# Appendix: Elliptic drive-in profile of a fixed antimony dose in germanium

**Conventions.** Depth $x\ge 0$ is measured from the surface into the crystal. $C(x,t)$ is the antimony concentration, $n$ the electron concentration and $n_i$ the intrinsic concentration at the drive-in temperature. $J$ is the donor flux, positive toward larger $x$. A dot denotes $d/dt$. The dose $Q$ per area lies at $x=0$ at $t=0$, and the surface is reflecting, so that $J(0,t)=0$ for $t>0$.

**Model premises.** Antimony sits on lattice sites as Sb$^+$ and moves as a pair with a vacancy, of charge $-1$. The pairs are in local equilibrium with donors, electrons and neutral vacancies, and the neutral vacancies have a uniform concentration. Pairs are few compared with donors. All donors are dissolved and ionized, the crystal is locally neutral, and carriers obey Boltzmann statistics with $np=n_i^2$.

## Problem 1: The diffusivity far above $n_i$

Derive the effective diffusivity $D(C)$ in $J=-D\,\partial C/\partial x$. Show that it tends to $kC^2$ for $C\gg n_i$, and find $k$.

**Solution.** A pair forms by Sb$^+$ + V$^0$ + 2e$^-$ ⇌ (SbV)$^-$. Mass action with uniform V$^0$ gives the pair concentration $P=KCn^2$ with constant $K$. Let $\psi$ be the electrostatic potential in units of the thermal voltage. Then $n\propto e^{\psi}$, hence $\partial\psi/\partial x=(1/n)\,\partial n/\partial x$. A species of charge $-1$ and diffusivity $D_P$ carries the flux

$$J=-D_P\left(\frac{\partial P}{\partial x}-\frac{P}{n}\frac{\partial n}{\partial x}\right)=-D_PKn^2\left(\frac{\partial C}{\partial x}+\frac{C}{n}\frac{\partial n}{\partial x}\right).$$

For $n=n_i$ this is Fick's law with the intrinsic diffusivity $D_i=D_PKn_i^2$.

Neutrality, $n-n_i^2/n=C$, has the positive root

$$n=\frac{C}{2}+\sqrt{\frac{C^2}{4}+n_i^2},\qquad \frac{dn}{dC}=\frac{n}{\sqrt{C^2+4n_i^2}}.$$

Inserting this derivative yields

$$D(C)=D_i\left(\frac{n}{n_i}\right)^2\left(1+\frac{C}{\sqrt{C^2+4n_i^2}}\right).$$

For $C\gg n_i$ the electron concentration tends to $C$ and the last bracket to 2. Therefore

$$D\to kC^2,\qquad k=\frac{2D_i}{n_i^2}.$$

To measure the departure from this limit, set $r=n_i/C$ and $s=\sqrt{1+4r^2}$. The ratio of the full diffusivity to its limit is

$$F(r)=\frac{D(C)}{kC^2}=\frac{(1+s)^3}{8s}=1+r^2+O(r^4).$$

Since $dF/ds=(1+s)^2(2s-1)/(8s^2)$ is positive for $s\ge1$, the ratio grows steadily as $C$ falls.

## Problem 2: The flux in a profile that stretches

Take $D=kC^2$ from here on. Seek a profile of fixed shape,

$$C(x,t)=C_s(t)\,g(u),\qquad u=\frac{x}{x_f(t)},\qquad g(0)=1,$$

where $x_f$ is the depth at which $C$ reaches zero. Use conservation of the dose to express $J$ through $C$ and $x_f$.

**Solution.** Let $G=\int_0^1 g\,du$. The dose is $Q=C_sx_fG$, so the product $C_sx_f$ is constant in time. The amount between the surface and $x$ is

$$M(x,t)=C_sx_f\int_0^{x/x_f}g(u')\,du'.$$

Its time dependence enters through the upper limit:

$$\frac{\partial M}{\partial t}=C_sx_f\,g(u)\left(-\frac{x\dot x_f}{x_f^2}\right)=-C\,\frac{x\dot x_f}{x_f}.$$

No donors cross the surface, so $\partial M/\partial t=-J(x,t)$, and

$$J=C\,\frac{x\,\dot x_f}{x_f}.$$

Each layer of the profile thus moves with the velocity $x\dot x_f/x_f$, which rises linearly from zero at the surface to $\dot x_f$ at the front.

## Problem 3: The quarter ellipse

Combine this flux with $J=-kC^2\,\partial C/\partial x$ to find the shape $g$. Check that donors are conserved at the front.

**Solution.** Where $C>0$, equate the two fluxes and divide by $C$:

$$-kC\frac{\partial C}{\partial x}=-\frac{k}{2}\frac{\partial (C^2)}{\partial x}=\frac{x\dot x_f}{x_f}.$$

Integration from the surface, where $C=C_s$, gives

$$C^2=C_s^2-\frac{\dot x_f}{k\,x_f}\,x^2.$$

The condition $C(x_f,t)=0$ requires

$$x_f\dot x_f=kC_s^2,$$

and the profile becomes

$$C=C_s(t)\sqrt{1-\frac{x^2}{x_f^2}}\quad(0\le x\le x_f),\qquad C=0\quad(x>x_f).$$

Plotted as $C/C_s$ against $x/x_f$, this is a quarter circle. In the original variables it is a quarter ellipse with semi-axes $x_f$ and $C_s$.

At the front the slope $\partial C/\partial x$ diverges. The flux $J=Cx\dot x_f/x_f$ nevertheless tends to zero there, which matches the zero flux in the undoped region. No donors are lost or created at the front.

## Problem 4: Depth and surface concentration

Find $x_f(t)$ and $C_s(t)$ for the dose $Q$. Relate $x_f$ to the diffusivity at the surface.

**Solution.** The area of the quarter ellipse is the dose:

$$Q=C_sx_f\int_0^1\sqrt{1-u^2}\,du=\frac{\pi}{4}C_sx_f,\qquad C_s=\frac{4Q}{\pi x_f}.$$

With this $C_s$, the front condition of Problem 3 reads

$$x_f^3\,\dot x_f=\frac{16kQ^2}{\pi^2}.$$

The dose starts at the surface, so $x_f(0)=0$. Integration gives $x_f^4=64kQ^2t/\pi^2$, or

$$x_f=\sqrt{\frac{8Q}{\pi}}\,(kt)^{1/4},\qquad C_s=\frac{4Q}{\pi x_f}=\sqrt{\frac{2Q}{\pi}}\,(kt)^{-1/4}.$$

Because $x_f\propto t^{1/4}$, the front velocity is $\dot x_f=x_f/(4t)$. Inserted in $x_f\dot x_f=kC_s^2$, it yields

$$x_f=2\sqrt{D_st},\qquad D_s=kC_s^2,$$

where $D_s$ is the surface diffusivity at the time $t$ itself. A measured pair $(x_f,C_s)$ at known $t$ therefore fixes $k=x_f^2/(4C_s^2t)$ within the model.

Two scaling rules follow. At fixed dose, doubling the depth takes 16 times the time and halves $C_s$. At fixed time, a fourfold dose doubles both $x_f$ and $C_s$.

## Problem 5: The window set by $n_i$

(a) Until what time $t_m$ does the surface concentration stay above $m\,n_i$? (b) What fraction $\phi$ of the dose lies where $C$ is below a threshold $C_*<C_s$?

**Solution.** (a) $C_s$ falls steadily with time. Setting $C_s=m\,n_i$ in the result of Problem 4 gives

$$t_m=\frac{4Q^2}{\pi^2k\,(m\,n_i)^4}.$$

(b) Let $\varepsilon=C_*/C_s$. The ellipse reaches $C_*$ at $u_*=\sqrt{1-\varepsilon^2}$, and the dose beyond this point is the fraction

$$\phi=\frac{4}{\pi}\int_{u_*}^{1}\sqrt{1-u^2}\,du=\frac{2}{\pi}\left(\arcsin\varepsilon-\varepsilon\sqrt{1-\varepsilon^2}\right).$$

For small $\varepsilon$ the linear terms cancel and $\phi\to 4\varepsilon^3/(3\pi)$. The steep front leaves little dose at low concentration.

## Problem 6: An antimony dose in germanium

An antimony dose of 3 × 10¹⁴ cm$^{-2}$ is driven into germanium at 773 K for 3600 s. The model takes an assumed intrinsic concentration $n_i=$ 10¹⁸ cm$^{-3}$ and an assumed intrinsic antimony diffusivity $D_i=$ 3 × 10⁻¹⁶ cm$^2$/s at this temperature. Find the profile, and test whether the peak stays above $10\,n_i$ throughout the drive-in.

**Solution.** Problem 1 gives the coefficient

$$k=\frac{2D_i}{n_i^2},$$

which is 6.00 × 10⁻⁵² cm$^8$/s. From Problem 4 the front depth and the surface concentration at the end are

- $x_f=$ 335 nm,
- $C_s=$ 1.14 × 10¹⁹ cm$^{-3}$, which is 11.4 times $n_i$.

The surface diffusivity at that moment is $D_s=$ 7.80 × 10⁻¹⁴ cm$^2$/s, and $2\sqrt{D_st}$ returns 335 nm, the same depth.

The profile follows from the ellipse. The last column is the ratio $F$ of Problem 1, evaluated at the local concentration.

| $x/x_f$ | $x$ (nm) | $C$ (cm$^{-3}$) | $D(C)/(kC^2)$ |
|---|---|---|---|
| 0 | 0 | 1.14 × 10¹⁹ | 1.008 |
| 1/4 | 83.8 | 1.10 × 10¹⁹ | 1.008 |
| 1/2 | 168 | 9.87 × 10¹⁸ | 1.010 |
| 3/4 | 251 | 7.54 × 10¹⁸ | 1.018 |
| 9/10 | 302 | 4.97 × 10¹⁸ | 1.040 |

**The peak.** With $m=10$, Problem 5 gives $t_{10}=$ 6080 s. This is longer than the drive-in. Since $C_s$ falls with time, the peak stays above $10\,n_i$ from the start to the end.

**The tail.** At $C=3n_i$ the full diffusivity exceeds $kC^2$ by 11.0 percent, and by less at every higher concentration. The part of the elliptic profile below $3n_i$ holds 0.79 percent of the dose. The rest lies where $D=kC^2$ meets this bound.

**A deeper profile.** Doubling $x_f$ by time alone would take 57600 s. This exceeds $t_{10}$, so the peak would drop below $10\,n_i$ on the way. A fourfold dose at the original time doubles the depth as well, to 670 nm, and raises the surface concentration to 2.28 × 10¹⁹ cm$^{-3}$, so that this route keeps the peak above $10\,n_i$ under the stated premises.

Antimony concentration $C$ is plotted against depth $x$ for the original drive-in, with $Q=$ 3 × 10¹⁴ cm$^{-2}$ and $t=$ 3600 s, and for the two routes to a doubled depth, all with $n_i=$ 10¹⁸ cm$^{-3}$ and $D_i=$ 3 × 10⁻¹⁶ cm$^2$/s. Both routes end at the same front, but the longer drive-in leaves the whole profile below $10\,n_i$, while the fourfold dose lifts the peak well above it.

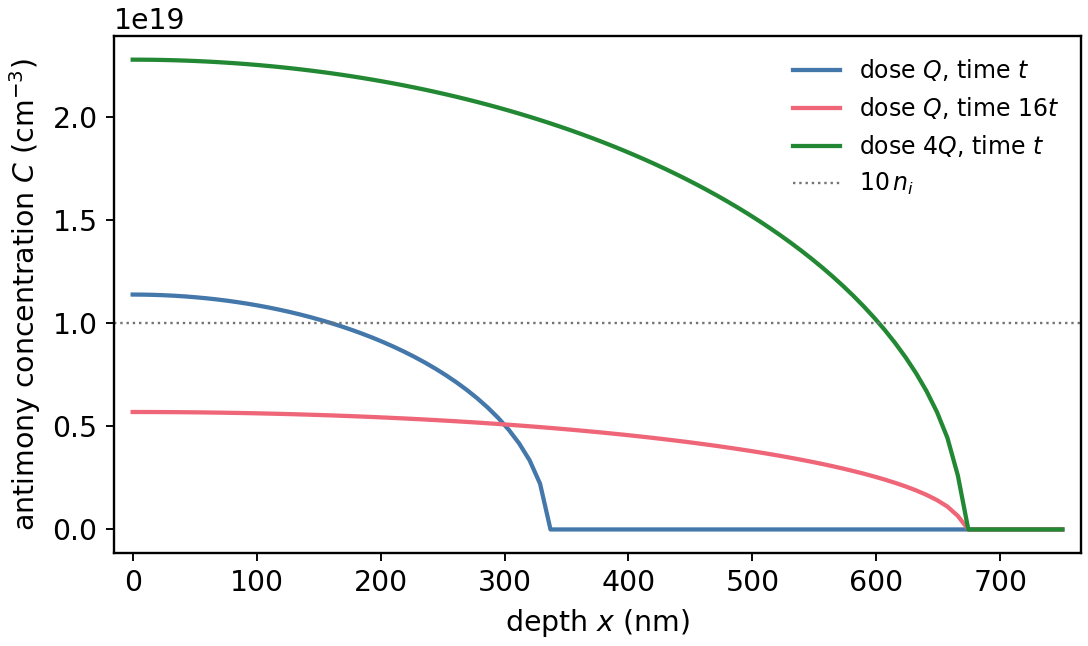

The result for the fixed dose is

$$C(x,t)=\frac{4Q}{\pi x_f}\sqrt{1-\frac{x^2}{x_f^2}},\qquad x_f=\sqrt{\frac{8Q}{\pi}}\left(\frac{2D_it}{n_i^2}\right)^{1/4}\qquad(0\le x\le x_f).$$